# When is the trace formula good enough for silane drift?

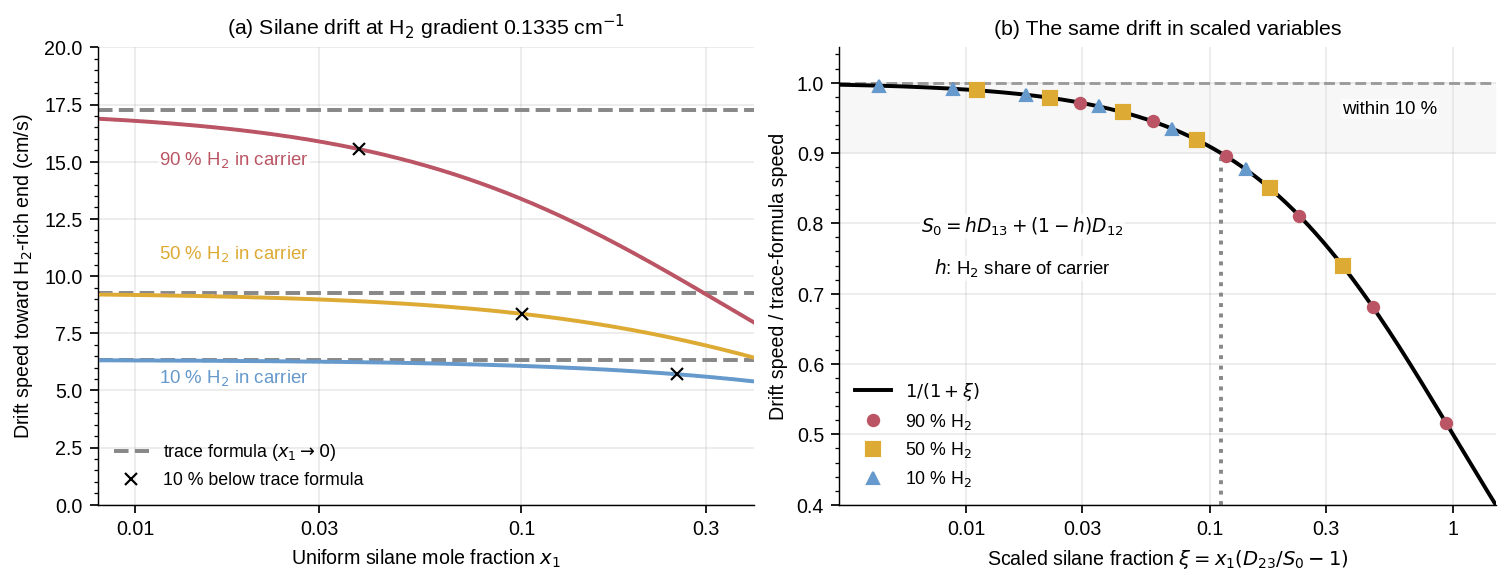

The dotted line in panel (b) doesn't mean "good up to 11 % silane in any carrier". Its axis is $\xi$, not the silane mole fraction $x_1$, and the conversion depends on the carrier.

You can test your limit in panel (a). Go up from $x_1=0.11$ to the red curve: the drift is about 13 cm/s, while the dashed line above it is near 17.3 cm/s. That is already a shortfall of about a quarter.

The trace formula puts $S_0$ in the denominator of the drift speed. The full Maxwell–Stefan result has $(1-x_1)S_0+x_1D_{23}$ there instead. Here 1, 2 and 3 are silane, H₂ and N₂, and the $D_{ij}$ are their binary diffusivities. The ratio of the two speeds is therefore $1/(1+\xi)$, and staying within 10 % requires $\xi\le1/9$:

$$x_1\le\frac{1/9}{D_{23}/S_0-1}.$$

With $D_{12}=45$, $D_{13}=12$ and $D_{23}=60$ cm²/s, a carrier with 90 % H₂ has $S_0=0.9(12)+0.1(45)=15.3$ cm²/s. The bracket $D_{23}/S_0-1$ is then 2.92, and the limit is $x_1\approx0.038$, at the cross on the red curve.

**So the 10 % range ends near 4 % silane in the H₂-rich carrier, but only near 25 % in the N₂-rich one.** For the equal mixture, read the cross on the yellow curve. It lies close to your 0.11 because the bracket happens to be about 1.1 there.

Notice which curve leaves its dashed line first: the fastest one. A small $S_0$ does both jobs. It makes the trace drift fast, and it makes the denominator sensitive to added silane.

For a 5 % tolerance, use $\xi\le1/19$, which roughly halves each limit.

These diffusivities are rough values for 300 K and 10 Torr, so treat the limits as approximate. They apply to drift relative to the molar-average velocity while silane is uniform; once a silane gradient builds up, it adds its own flux.